**Radiative equilibrium in a powder layer: the effect of solid conduction**

A gray, isotropically scattering layer of thickness L fills the gap between diffuse gray walls at T₁ > T₂. Its extinction coefficient is β, its absorption coefficient κ = αβ, its effective refractive index n, and τ = βL. Wall emissivities ε₁, ε₂ refer to emission into the layer. With G the incident radiation (intensity integrated over all directions), the P1 equations are

q_r = −G′/(3β), q_r′ = κ(4n²σT⁴ − G).

The P1 hemispherical fluxes are G/4 ± q_r/2. Marshak's condition at the hot wall is therefore

n²σT₁⁴ − G/4 = (1/ε₁ − 1/2) q_r,

and the cold wall has the corresponding condition with reversed sign.

**Where the assumption enters**

Radiative equilibrium sets q_r′ = 0. Then q_r = q is constant, G = 4n²σT⁴, and G is linear in position. Adding the drop across the layer to the two wall drops gives

q = n²σ(T₁⁴ − T₂⁴)/(3τ/4 + 1/ε₁ + 1/ε₂ − 1).

Because G/4 equals n²σT⁴, the wall drop in G/4 is also a temperature jump.

**Dropping it**

Let the evacuated powder conduct through its grain contacts with conductivity k, as a continuum in perfect thermal contact with the walls. Now q = q_r − kT′ is constant, and T is continuous at the walls. Take equal emissivities ε and keep first order in ΔT = T₁ − T₂. With T_m the mean wall temperature, define

θ = T − T_m, g = G/4 − n²σT_m⁴, h = 4n²σT_m³,
R = 1/ε − 1/2, k_r = 4h/(3β), r = k/k_r.

The mismatch D = hθ − g obeys

D″ = m²D, m² = 3κβ(1 + 1/r).

Measure x from the midplane, with the hot wall at x = −L/2. By antisymmetry D = −D₁ sinh(mx)/sinh(mL/2), where D₁ is the hot-wall value. Integrating the constant flux from the midplane to that wall gives

(1 + r)hΔT = (3τ/4)q + 2D₁.

The definitions of q and D give q_r = [q + 4rD′/(3β)]/(1 + r). Inserting this in Marshak's condition D₁ = R q_r yields

D₁ = Rq/(1 + r + S), S = 4R √(αr(1 + r)/3) coth(mL/2).

Hence

q = hΔT(1 + r)/[3τ/4 + 2R/(1 + r + S)].

For r → 0 at fixed α > 0, coth(mL/2) → 1. With q₀ the flux at r = 0,

q/q₀ = 1 + [2R/(3τ/4 + 2R)] · 4R √(αr/3) + O(r).

The correction starts at √k, because the former jump is now spread over a wall layer of thickness 1/m ∝ √k, where the temperature gradient is steep. Simply adding kΔT/L to q₀ gives a term of order r. That addition is recovered for pure scattering, α → 0.

**Silica powder between steel walls**

Take L = 5 mm and walls at 810 K and 790 K. The model assumes β = 2000 m⁻¹, α = 0.2, n = 1.1, ε = 0.5 and k = 0.001 W/(m·K). Then τ = 10.0, r = 0.0107 and 1/m = 66.3 µm.

| Quantity | Value |
|---|---|
| q₀ | 268 W/m² |
| Leading correction, √r term | 4.57 % |
| Full correction, linearized P1 | 5.48 % |
| Simple addition of kΔT/L | 1.49 % |

In this model the wall-layer term exceeds the simple parallel-conduction estimate by a factor of 3.1.

The full linearized P1 correction is compared with its leading √r term and with the simple addition of kΔT/L as k varies, with L, the wall temperatures, β, α, n and ε held at the values above. Toward small k the full correction merges with the √r term, while the simple addition falls off faster and lies far below both. Toward larger k the full correction rises above the √r term.

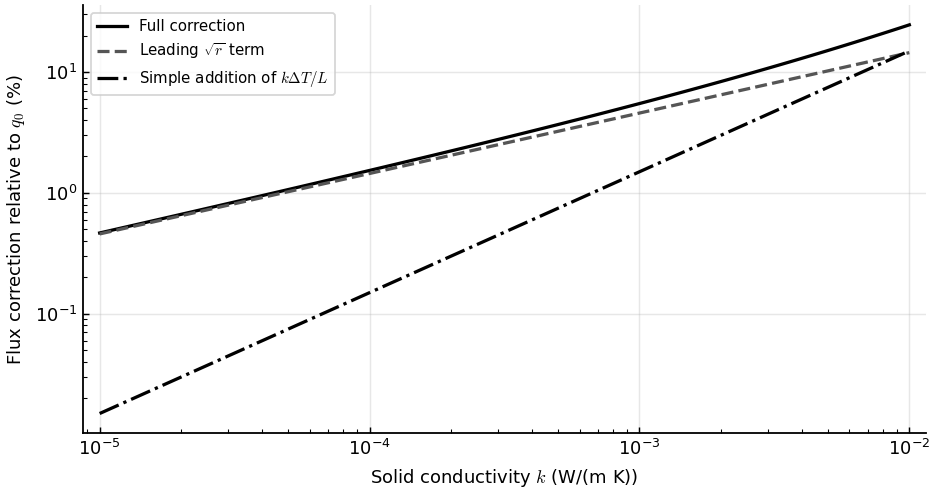

